# Small slopes and the exponents of a one-dimensional growth front

## The model and the assumption

I consider a crystallisation front moving along a thin amorphous Si strip. The film is taken as uniform through its thickness, so the front is a line $h(x,t)$, with $x$ across the strip and $h$ along it. The crystal advances along the local front normal at speed $v$. At fixed $x$, the front therefore advances along the strip axis at the rate

$$F(h_x)=v\sqrt{1+h_x^2}=v\left(1+\tfrac12h_x^2-\tfrac18h_x^4+\dots\right).$$

The Kardar-Parisi-Zhang (KPZ) equation stops at the quadratic term, which gives $\lambda=v$:

$$h_t=\nu h_{xx}+v+\tfrac{\lambda}{2}h_x^2+\eta,\qquad \langle\eta(x,t)\eta(x',t')\rangle=2D\,\delta(x-x')\,\delta(t-t').$$

The assumption I examine is this truncation at small slope. I keep the relaxation $\nu h_{xx}$ and the additive noise as they stand, so what follows is the correction from the growth term alone.

To make slope averages finite, I take the strip of width $W$ as periodic in $x$. I keep the wavenumbers $k_j=2\pi j/W$ with $|j|\le M$, and project the growth term and the noise on them. The shortest half-wavelength is $a=W/(2M)$.

## Where the assumption does not enter: $\alpha=1/2$

Let $u=h_x$ be the slope, with zero mean. I test the weight

$$\rho\propto\exp\left[-\frac{\nu}{2D}\int_0^W u^2\,dx\right]$$

against an arbitrary smooth growth function $F(u)$.

The linear part and the noise give each slope mode the variance

$$\langle|u_j|^2\rangle=\int_0^\infty\frac{2Dk_j^2}{W}e^{-2\nu k_j^2t}\,dt=\frac{D}{\nu W},$$

which is the variance in $\rho$. The growth term adds the drift $B_j=ik_jF_j$, where $F_j$ is the Fourier coefficient of $F(u(x))$. It leaves $\rho$ stationary if $\sum_j\partial(\rho B_j)/\partial u_j=0$. This sum has two parts.

1. The divergence of the drift is $\sum_j ik_j\,W^{-1}\int F'(u)\,dx$. It vanishes because $k_j$ is odd in $j$.
2. The change of $\ln\rho$ along the drift is $(\nu/D)\int u_xF(u)\,dx$ after one integration by parts. The projection drops out because $u$ contains the kept modes alone. With $\Phi'=F$ the integrand is $\partial_x\Phi(u)$, and its integral over a period is zero.

So $\rho$ is stationary for the quadratic term, for the quartic term and for the full square root. Writing $A=D/\nu$, I get the stationary front width $w$ from the mode variances:

$$w^2=\sum_{0<|j|\le M}\frac{A}{Wk_j^2}=\frac{AW}{2\pi^2}\sum_{j=1}^{M}\frac1{j^2}\;\longrightarrow\;\frac{AW}{12}\quad(M\to\infty).$$

Hence $w\propto W^{1/2}$ and $\alpha=1/2$, with or without the small-slope truncation.

## Where it does enter: $\alpha+z=2$

Suppose $h$ solves the quadratic equation. Then so does

$$\tilde h(x,t)=h(x+\lambda mt,\,t)+mx+\tfrac{\lambda}{2}m^2t,$$

with the noise shifted by $\lambda mt$. Noise that is white in time keeps its statistics under this shift. A tilted front therefore obeys the same equation with the same $\lambda$.

Now I rescale $x\to bx$, $h\to b^\alpha h$, $t\to b^zt$. The coefficient becomes $\lambda b^{\alpha+z-2}$. Tilt invariance forbids a further change of $\lambda$ by fluctuations, since $\lambda$ also sets the shift $\lambda mt$ in the transformation. A scale-invariant state with $\lambda\ne0$ then needs $\alpha+z=2$. Together with $\alpha=1/2$ this gives

$$z=\tfrac32,\qquad\beta=\frac{\alpha}{z}=\tfrac13 .$$

With the full growth function, a tilt $m$ changes the quadratic coefficient. Expanding $F(m+u)$ in $u$ gives

$$\lambda(m)=F''(m)=\frac{v}{(1+m^2)^{3/2}}=v\left(1-\tfrac32m^2+\dots\right).$$

The quadratic coefficient changes at order $m^2$, and the expansion also contains a cubic term, $-\frac v2mu^3$ to first order in $m$. The symmetry is therefore lost at first order in $m$. This is the step that the truncation protects.

## The first correction to $\lambda$

The stationarity proof allows any $F$, so it also covers $F(m+u)$ with an imposed mean tilt $m$. The mean speed of the tilted front is then an average over the same Gaussian weight:

$$V(m)=\langle F(m+u)\rangle,\qquad \sigma^2=\langle u^2\rangle=2M\frac{D}{\nu W}=\frac{D}{\nu a}.$$

I define the large-scale coefficient $\lambda_*$ as the curvature of $V$ at zero tilt:

$$\lambda_*=V''(0)=v\left\langle(1+u^2)^{-3/2}\right\rangle=v\left(1-\tfrac32\sigma^2+\dots\right).$$

The size of the error follows from Taylor's theorem. For $u^2\ge0$,

$$1-\tfrac32u^2\;\le\;(1+u^2)^{-3/2}\;\le\;1-\tfrac32u^2+\tfrac{15}{8}u^4 .$$

Averaging with $\langle u^4\rangle=3\sigma^4$ places $\lambda_*/v$ between $1-\frac32\sigma^2$ and $1-\frac32\sigma^2+\frac{45}{8}\sigma^4$.

$\sigma^2$, the slope variance, is varied in the plot of $\lambda_*/v$ at zero mean tilt, which compares the full Gaussian average with its two bounds and with the quadratic truncation. The full average follows the first correction at small $\sigma^2$, then bends above it and stays between the bounds. The truncated value does not respond to $\sigma^2$, so its error grows steadily.

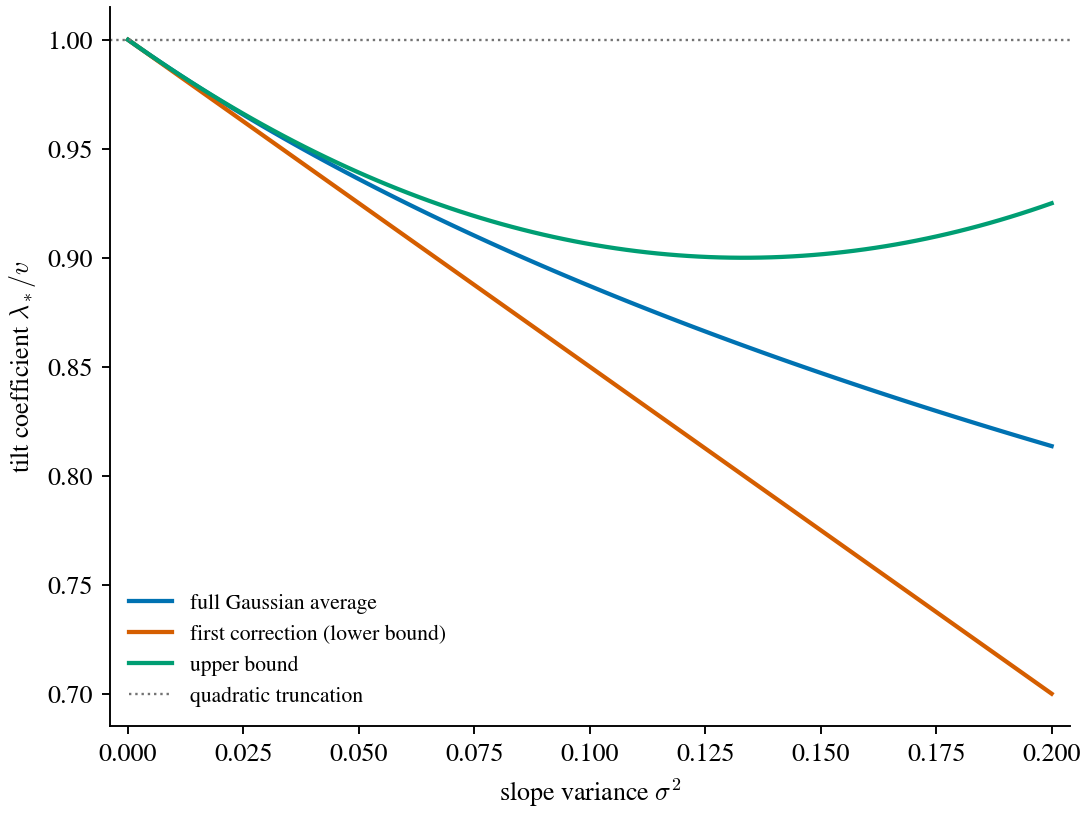

The speed of the untilted front is less sensitive. Its quadratic-order value is $v(1+\sigma^2/2)$, and the quartic term changes it by $-3v\sigma^4/8$. The truncation error thus appears at order $\sigma^2$ in the tilt response, but at order $\sigma^4$ in the mean speed.

## Does the exponent move?

I split the slope as $u=U+q$. Here $U$ holds the modes $|j|\le M/n$ and $q$ the rest, so $U$ resolves half-wavelengths down to $\ell=na$. Under $\rho$ the two parts are independent, with

$$\langle U^2\rangle=\frac{\sigma^2}{n},\qquad \langle q^2\rangle=s^2=\sigma^2\left(1-\frac1n\right).$$

My closure is to replace the growth function by its average over $q$ at fixed $U$, thereby dropping memory carried by the short waves. To quartic order this average is

$$\langle F\rangle_q=v\left(1+\frac{s^2}{2}-\frac{3s^4}{8}\right)+\frac v2\left(1-\frac32s^2\right)U^2-\frac v8U^4 .$$

The short waves reduce the quadratic coefficient, and a quartic term remains. Compared with $\frac v2U^2$, the mean size of the remainder is

$$\frac{\frac v8\langle U^4\rangle}{\frac v2\langle U^2\rangle}=\frac34\,\frac{\sigma^2}{n}.$$

It falls as $1/\ell$. Within the closure, the large-scale equation is again quadratic, now with

$$\lambda(\ell)=v\left[1-\frac32\sigma^2\left(1-\frac a\ell\right)\right].$$

As $\ell\to\infty$ this tends to $v(1-\frac32\sigma^2)$, the first-order value of $\lambda_*$ found from the tilt response.

To turn this into an exponent I need a time. The amplitude $A$ has dimensions $[h]^2/[x]$ and $\lambda$ has $[x]^2/([h][t])$. If these two parameters set the dynamics at scale $\ell$, the time scale with unit prefactor is

$$\tau(\ell)=\frac{\ell^{3/2}}{\lambda(\ell)\sqrt A}.$$

Treating $\ell$ as continuous, the local dynamic exponent to first order in $\sigma^2$ is

$$z_{\rm loc}(\ell)=\frac{d\ln\tau}{d\ln\ell}=\frac32+\frac32\,\sigma^2\,\frac a\ell .$$

The correction to $z$ is positive and decays as $1/\ell$, so the asymptotic value in this closure remains $3/2$. What persists is an amplitude change: $\tau$ grows by the relative amount $\frac32\sigma^2$.

During roughening I set $\tau(\ell)=t$ and $w^2\propto A\ell$. This gives $w\propto(A^2\lambda t)^{1/3}$, again with $\beta=1/3$. Replacing $v$ by $\lambda_*$ changes the width at fixed time by the relative amount $-\sigma^2/2$ to first order. The saturated width does not change, because $\rho$ does not.

## Size in the strip

I use a model strip of width $W=$ 1000 nm with $M=$ 50, both assumed, which gives $a=$ 10 nm. I also assume a normal speed $v=$ 20 nm/s, a relaxation coefficient $\nu=$ 50 nm²/s and a noise strength $D=$ 20 nm³/s. The numbers below belong to this model.

The slope variance is $\sigma^2=$ 0.0400, a root-mean-square slope of 0.200. The tilt coefficient follows:

| Treatment of the growth term | $\lambda$ in nm/s |
|---|---|
| Quadratic truncation, $v$ | 20 |
| First correction, $v(1-\frac32\sigma^2)$ | 18.8 |
| Full Gaussian average, $\lambda_*$ | 18.9 |

The first correction lowers $\lambda$ by 6 percent; the full average lowers it by 5.26 percent.

Before using $\tau$ I compare it with the linear time, taking unit prefactors in both; this gives only a rough crossover scale. Equating the linear time $\ell^2/\nu$ with $\ell^{3/2}/(v\sqrt A)$ puts it at

$$\ell_c=\frac{\nu^3}{v^2D},$$

which is 15.6 nm here. The scales in the next table lie above it.

| $\ell$ in nm | $\lambda(\ell)/v$ | $z_{\rm loc}-\frac32$ |
|---|---|---|
| 100 | 0.946 | 0.00600 |
| 250 | 0.942 | 0.00240 |
| 500 | 0.941 | 0.00120 |

For the whole width, the truncated theory gives $\tau(W)=$ 2500 s. The first correction adds $\frac32\sigma^2\tau(W)=$ 150 s. During roughening the front width at fixed time is smaller by 2 percent to first order. The saturated width is 5.74 nm in both descriptions.

The truncation also changes the predicted speed gain of a front with an imposed mean tilt. For a chosen mean slope $m=$ 0.1, the quadratic law predicts a speed gain $vm^2/2=$ 0.100 nm/s over an untilted front. The full average $V(m)-V(0)$ gives 0.09455 nm/s. To quartic order the difference is

$$V(m)-V(0)=\frac{vm^2}{2}\left(1-\frac32\sigma^2\right)-\frac{vm^4}{8},$$

so part of the deficit comes from the fluctuating slopes and part from the imposed tilt itself.

My conclusion for this model is that dropping the small-slope assumption leaves $\alpha=1/2$ intact by the stationarity proof. Within the closure it adds a decaying term to the local $z$, while the lasting change is the reduced coefficient $\lambda_*$.